Mason's unilateral gain when the embedding has loss

Mason's unilateral gain U of a linear two-port is unchanged by a nonsingular, lossless, reciprocal four-port embedding. In these notes I keep reciprocity and drop losslessness. I derive the resulting change of U and evaluate it for a model GaAs heterojunction bipolar transistor (HBT) with transformer feedback at 20 GHz.

1. Conventions and a useful form of U

I work at one angular frequency ω, with rms phasors and time dependence exp(jωt). Port currents flow into the two-port, and i = Yv, where v and i are the columns of port voltages and currents. The marks ᵀ, * and † denote transpose, complex conjugate and conjugate transpose. A power ratio in dB is 10 log₁₀ of the ratio. I write g₁₁ = Re y₁₁ and so on, and I take Δ = y₂₁ − y₁₂ to be nonzero. The definition is

U = |Δ|² / [4(g₁₁g₂₂ − g₁₂g₂₁)].   (1)

Suppose that y₁₂ = 0 and that g₁₁ and g₂₂ are positive. The transducer gain between a source admittance Y_S and a load admittance Y_L is then

4 Re Y_S Re Y_L |y₂₁|² / (|y₁₁ + Y_S|² |y₂₂ + Y_L|²).

It peaks at Y_S = y₁₁* and Y_L = y₂₂*, with the value |y₂₁|²/(4g₁₁g₂₂), which is (1). So the maximum gain of such a unilateral two-port is its own U. Whether this equals the U of the transistor inside depends on the invariance.

To separate the roles of loss and reciprocity I express U through two forms. The first is the power P absorbed in one state of the two-port. The second, A, compares two states α and β and vanishes identically for a reciprocal two-port:

P = Re(v†i) = v†Hv, with H = (Y + Y†)/2,
A = v_αᵀi_β − v_βᵀi_α = v_αᵀ(Y − Yᵀ)v_β.   (2)

The matrix Y − Yᵀ has zero diagonal and the off-diagonal entries −Δ and Δ. For H I have 4 det H = 4g₁₁g₂₂ − |y₁₂ + y₂₁*|². Separating real and imaginary parts gives |y₁₂ + y₂₁*|² = |Δ|² + 4g₁₂g₂₁, and therefore

1/U = 1 + 4 det H/|Δ|².   (3)

Now I change the independent variables, v = Sx, with S nonsingular. The matrix of P becomes S†HS, and its determinant gains the factor |det S|². The matrix of A becomes Sᵀ(Y − Yᵀ)S, which for an antisymmetric 2×2 matrix is multiplication by det S. The two factors cancel in (3), so I may evaluate (3) in any pair of independent port variables.

With the currents as variables, and Z = Y⁻¹ where it exists, the steps from (1) to (3) run backwards and give

U = |det(Z − Zᵀ)| / det(Z + Z*).   (4)

With x = (i₁, v₂) as variables I use the hybrid matrix h, defined by v₁ = h₁₁i₁ + h₁₂v₂ and i₂ = h₂₁i₁ + h₂₂v₂. In (3) the matrix H is then (h + h†)/2, and Δ is replaced by h₁₂ + h₂₁.

2. Where losslessness enters

I connect the device to the two inner ports of a linear four-port. The two outer ports carry voltages V and currents I, and primes mark the properties of the two-port seen there. I call the embedding nonsingular when I = Y′V exists and the device voltages follow as v = TV with det T ≠ 0.

Reciprocity of the four-port says that the form A, summed over its four ports, is zero. The currents entering its inner ports are −i, so A has the same value at the outer ports as at the device. This holds for every pair of states, so Y′ − Y′ᵀ = Tᵀ(Y − Yᵀ)T, or

Δ′ = Δ det T.   (5)

No statement about dissipation went into (5), and it remains true for a reciprocal network containing resistors.

Conservation of energy says that the power entering the outer ports is the power absorbed by the device plus the power dissipated in the four-port. The currents in the four-port are linear in v, so its dissipation is a Hermitian form v†Dv. For a passive embedding D is positive semidefinite. The balance reads

H′ = T†(H + D)T.   (6)

Losslessness is the statement D = 0, and this is the step at which it enters. With D = 0, both det H′ and |Δ′|² carry the factor |det T|², and (3) gives U′ = U. If such an embedding also makes y₁₂′ vanish and leaves positive port conductances, the maximum gain of the circuit is the U of the device.

3. The correction for a general lossy embedding

With D ≠ 0 the factor |det T|² still cancels, and (3) becomes 1/U′ = 1 + 4 det(H + D)/|Δ|². For 2×2 matrices

det(H + D) = det H + tr(adj(H) D) + det D,

where the adjugate adj(H) is obtained by exchanging the diagonal entries of H and reversing the signs of the other two. Hence

1/U′ − 1/U = 4[tr(adj(H) D) + det D]/|Δ|².   (7)

I have made no expansion in (7). To find the first correction I let all resistances in the embedding be proportional to a small parameter δ, and I require the circuit to remain nonsingular at δ = 0. The currents then differ from their lossless values by terms of order δ. So D = δD₀ + O(δ²), where δD₀ is the dissipation computed by sending the lossless currents through the resistors. Since det D is of second order,

1/U′ − 1/U = 4δ tr(adj(H) D₀)/|Δ|² + O(δ²).   (8)

The sign depends on the device. If H is positive definite, the device absorbs power in every nonzero state, adj(H) is positive definite too, and no term in the bracket of (7) is negative. Loss then cannot raise U.

If U > 1, however, (3) makes det H negative. Then H has one positive and one negative eigenvalue, and adj(H) has the same two eigenvalues. A single resistor R carrying the current J = tᵀv gives D = R t*tᵀ and det D = 0, and it changes 1/U by 4R tᵀadj(H)t*/|Δ|². This can have either sign, depending on the column t, that is, on which combination of the device voltages drives the resistor. To get a sign and a size I need a definite circuit.

4. The transistor and the transformer

My model of the HBT is a common-emitter circuit with four elements. A resistance r_b joins the base terminal to an internal node of voltage u. A capacitance C_π joins that node to the emitter, and a capacitance C_μ joins it to the collector. A current g_m u, with real g_m, flows from collector to emitter. I abbreviate

C = C_π + C_μ,  n = C_μ/C,  a = g_m/(ωC),  g_o = n g_m.

The current balance at the internal node gives u = i₁/(jωC) + nv₂. Inserting this in v₁ = r_b i₁ + u and i₂ = g_m u + jωC_μ(v₂ − u), I find

h₁₁ = r_b − j/(ωC),
h₁₂ = n,
h₂₁ = −ja − n,
h₂₂ = g_o + jωC_μ(1 − n).   (9)

In the variables (i₁, v₂) the power form has H₁₁ = r_b, H₂₂ = g_o and H₁₂ = H₂₁* = ja/2, while h₁₂ + h₂₁ = −ja. Equation (3) gives

U = a²/(4r_b g_o) = g_m/(4ω² r_b C C_μ).   (10)

The reverse transmission h₁₂ is a real voltage ratio, so I can cancel it by feeding a fraction of the collector voltage back in series with the base. I put winding 1 of a transformer in series with the base lead, where it carries i₁. Winding 2 goes across the output and carries a current J₂ from collector to emitter.

The windings have reactances X₁ = ωL₁ and X₂ = ωL₂ and a mutual inductance M, whose sign refers to these current directions. I define m = M/L₂ and the signed coupling coefficient k = M/√(L₁L₂) = m√(X₂/X₁). My loss model is a series resistance δX₁ in winding 1 and δX₂ in winding 2, so both have the quality factor Q = 1/δ. The model transformer has no capacitance, and its mutual impedance is purely reactive. Its equations are

V₁ − v₁ = X₁(δ + j)i₁ + jmX₂J₂,
v₂ = jmX₂i₁ + X₂(δ + j)J₂,

together with I₁ = i₁, V₂ = v₂ and I₂ = i₂ + J₂. The second equation gives J₂ = (v₂ − jmX₂i₁)/[X₂(δ + j)]. Eliminating J₂, I get

h₁₁′ = h₁₁ + X₁(δ + j) + m²X₂/(δ + j),
h₁₂′ = h₁₂ + jm/(δ + j),
h₂₁′ = h₂₁ − jm/(δ + j),
h₂₂′ = h₂₂ + 1/[X₂(δ + j)].   (11)

Both h₁₁ and h₁₁′ have positive real parts. Thus v and V are each nonsingular linear functions of (i₁, v₂), and the embedding is nonsingular. The sum h₁₂′ + h₂₁′ equals −ja for every δ, as reciprocity requires.

At δ = 0 the choice m = −n makes h₁₂′ vanish. I use the two remaining freedoms to tune out the port reactances, which requires X₁ − n²X₂ = 1/(ωC) and 1/X₂ = ωC_μ(1 − n). The solution is

X₁ = 1/(ωC_π),  X₂ = 1/[ωC_μ(1 − n)],  k = −√n.   (12)

I call this the tuned design. Without loss it has h₁₁′ = r_b, h₂₂′ = g_o, h₁₂′ = 0 and h₂₁′ = −ja. Between a source resistance r_b and a load conductance g_o its gain is a²/(4r_b g_o), which is the U of (10).

5. The correction for the transformer

The power dissipated in the windings is δX₁|i₁|² + δX₂|J₂|². With s = δ/(1 + δ²) this becomes

δX₁|i₁|² + (s/X₂)|v₂ − jmX₂i₁|².

In the variables (i₁, v₂) I read off

D₁₁ = δX₁ + sm²X₂,  D₂₂ = s/X₂,  D₁₂ = D₂₁* = jsm.   (13)

The two quantities needed in (7) are

tr(adj(H) D) = g_o(δX₁ + sm²X₂) + sr_b/X₂ − sam,
det D = δsX₁/X₂.

I multiply (7) by U and use 4U/a² = 1/(r_b g_o). It helps to measure each winding against the port it is attached to, through q₁ = X₁/r_b and q₂ = 1/(g_o X₂). Then m²X₂/r_b = k²q₁ and am/(r_b g_o) = 2k√(Uq₁q₂), and for any windings

U/U′ = 1 + δq₁ + s[q₂ + k²q₁ − 2k√(Uq₁q₂)] + δs q₁q₂.   (14)

To first order in 1/Q this is

U/U′ = 1 + c/Q,  with c = (1 + k²)q₁ + q₂ − 2k√(Uq₁q₂).   (15)

Each term of c has its origin in the dissipation. The term q₁ is the resistance of winding 1 added to r_b. The term q₂ is the loss caused by the current that the collector voltage drives through winding 2. The term k²q₁ is the loss caused by the current that the base current induces in winding 2. The last term comes from the interference of those two currents in the same resistance. It pairs D₁₂ with the off-diagonal entry of H, which contains the transconductance, and it is the one term that is odd in k.

For any unilateralising choice m = −n the interference term is an/(r_b g_o) = 1/(ωC r_b), a positive number. In the tuned design

q₁ = 1/(ωC_π r_b),  q₂ = ωC_π/g_m,

so the interference term equals (1 − n)q₁, while k²q₁ = nq₁. These two add up to q₁, and I arrive at

U/U′ = 1 + δq₁ + s(q₁ + q₂) + δs q₁q₂,
c = 2q₁ + q₂ = 2/(ωC_π r_b) + ωC_π/g_m.   (16)

The capacitance C_μ has dropped out: it sets U, but it does not affect the fraction of U lost in the tuned design. Winding 1 contributes q₁ to c and winding 2 contributes q₁ + q₂, so at equal Q the collector winding costs more than the base winding.

Since s − δ = −δ²s, I can also write down all that the first order leaves out:

U/U′ − (1 + c/Q) = δs[q₁q₂ − δ(q₁ + q₂)].   (17)

Here q₁q₂ = 1/(g_m r_b), so the remainder begins as 1/(g_m r_b Q²).

6. Size at 20 GHz

I assume the round model values g_m = 0.5 S, C_π = 1 pF and r_b = 3 Ω. I treat C_μ as a parallel-plate capacitance ε₀ε_r A_j/w across a depleted GaAs collector, with an assumed area A_j = 200 μm² and an assumed width w = 0.5 μm. For ε_r I take the compiled static dielectric constant of GaAs, 12.87 (Rakita 2019), and treat it as independent of frequency. For the windings I assume Q = 15. The results below belong to this model.

These inputs give C_μ = 45.6 fF, n = 0.0436, a = 3.81 and g_o = 21.8 mS. From (10),

U = 55.4, or 17.43 dB.

The tuned design (12) has L₁ = 63.3 pH, L₂ = 1.45 nH and k = −0.209. Its winding resistances are 0.531 Ω and 12.2 Ω. The two ratios are q₁ = 2.65 and q₂ = 0.251, so c = 5.56, made up as follows:

resistance of winding 1, q₁: 2.65
collector voltage across winding 2, q₂: 0.251
current induced in winding 2, nq₁: 0.116
interference in winding 2, (1 − n)q₁: 2.54

The first correction to U/U′ is c/Q = 0.370. The remainder (17) is 0.0021, which is 0.57 percent of that correction. The full expression (16) gives

U′ = 40.3, or 16.06 dB,

a drop of 1.38 dB, against 1.37 dB from the first order. An estimate that kept the diagonal of D and omitted the interference would miss 46 percent of c.

For two other assumed quality factors, (16) gives a drop of 2.30 dB at Q = 8 and of 0.74 dB at Q = 30. Solving (16) for a drop of 1 dB, I find that the windings need Q = 21.6.

7. The maximum gain is no longer U′

The loss also spoils the cancellation of the reverse transmission. With m = −n, (11) gives

h₁₂′ = ns(δ − j),  h₂₁′ = −ja − h₁₂′.

The circuit is therefore not unilateral, and I have to compute its maximum gain separately. In the tuned design the real parts of the diagonal entries are

ρ₁ = Re h₁₁′ = r_b[1 + (δ + sn)q₁],
ρ₂ = Re h₂₂′ = g_o(1 + sq₂).

I define N = 2ρ₁ρ₂ − Re(h₁₂′h₂₁′) and Rollett's stability factor K = N/|h₁₂′h₂₁′|. By Rollett's criterion, a two-port with ρ₁ > 0, ρ₂ > 0 and K > 1 is unconditionally stable at the frequency considered. Its maximum gain, reached with a simultaneous conjugate match, is

G = |h₂₁′|² / [N + √(N² − |h₁₂′h₂₁′|²)].   (18)

To first order h₁₂′ = −jnδ and h₂₁′ = −j(a − nδ), so their product is −anδ. Its square is of second order and drops out of the root, leaving G = |h₂₁′|²/(2N). With an/(r_b g_o) = (1 − n)q₁, the first-order denominator and numerator are

2N = 4r_b g_o [1 + δ((1 + n)q₁ + q₂ + (1 − n)q₁/2)],
|h₂₁′|² = a²(1 − 2nδ/a).

By (10), 2n/a = (1 − n)q₁/(2U). Collecting terms, I get to first order

U/G = 1 + c_G/Q,  with c_G = c − (1 − n)q₁(1 − 1/U)/2.   (19)

The coefficient c_G is a sum of positive contributions from the two lines above, and for U > 1 it is smaller than c. To this order, then, U′ < G < U. The three quantities that coincide in the lossless unilateral circuit separate at order 1/Q.

In the model c_G = 4.31. At Q = 15 the stability factor is K = 15.3, so (18) applies and gives G = 43.0, or 16.33 dB. This is 1.10 dB below U, where (19) predicts 1.10 dB.

Suppose I remove the remaining reverse transmission with a further lossless reciprocal embedding that leaves positive port conductances. By section 2 that embedding preserves U′, so the maximum gain becomes U′. Restoring unilateral behaviour in this way costs another 0.27 dB.

8. What other windings can change

First I keep m = −n and give up the tuning (12), leaving the port reactances to lossless elements outside the transformer, which do not alter U′. Then (15) reads

c = X₁/r_b + n²X₂/r_b + 1/(g_o X₂) + 1/(ωC r_b).

The last term does not depend on the size of the windings. The condition |k| ≤ 1 requires X₁ ≥ n²X₂, so the first three terms are at least 2n²X₂/r_b + 1/(g_o X₂). Minimising this over X₂ gives

c ≥ 1/(ωC r_b) + 2√(2n/(g_m r_b)).   (20)

For the model the bound is 3.02. At Q = 15 it corresponds to a first-order drop of 0.80 dB, which no unilateralising choice of L₁, L₂ and M in this connection can reduce.

Next I keep X₁ and X₂ at their tuned values and vary k, giving up the cancellation. Without loss, U′ would equal U for every k. With loss, the coefficient (15) is a quadratic in k whose smaller root is

k₀ = [√(Uq₁q₂) − √(Uq₁q₂ − q₁(q₁ + q₂))]/q₁.

In the model k₀ = 0.253, and the other root lies above 1. For k₀ < k < 1, with the winding sense opposite to that of the tuned design, c is negative and a small loss raises U. This realises the second sign found in section 3.

The curves of U′ against k all cross the lossless value U = 17.43 dB close to k₀, where the first-order correction vanishes. I plot them from (14) at 20 GHz for Q = 8, 15 and 30, with X₁ and X₂ held at their tuned values. To the left of the crossing, where the tuned design lies, loss lowers U′, to the right it raises U′, and away from the crossing the departure from U grows as Q falls.

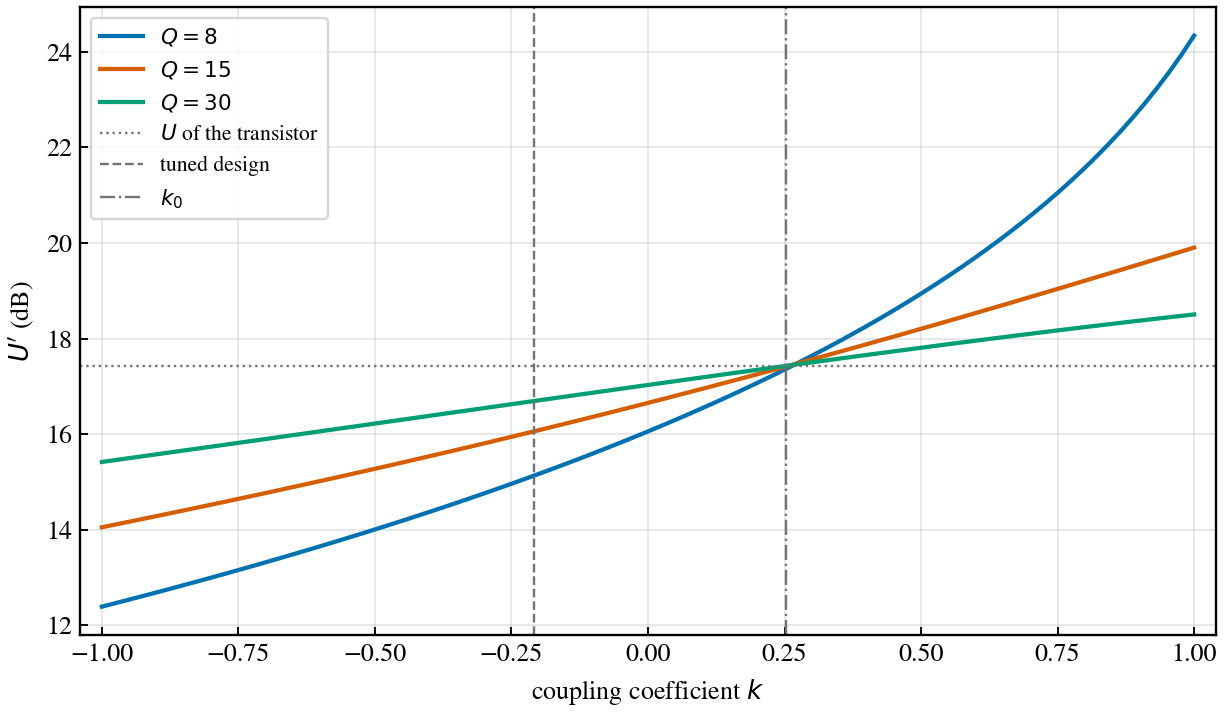

At an assumed k = 0.4 and Q = 15, (14) gives U′ = 61.4, which is 0.45 dB above the U of the transistor. The stability factor of that circuit is K = 0.321, below 1, so (18) assigns it no maximum gain. The U of the device is thus no upper bound on U′ once the embedding dissipates: the same two windings with the same resistances lower it at k = −0.209 and raise it at k = 0.4.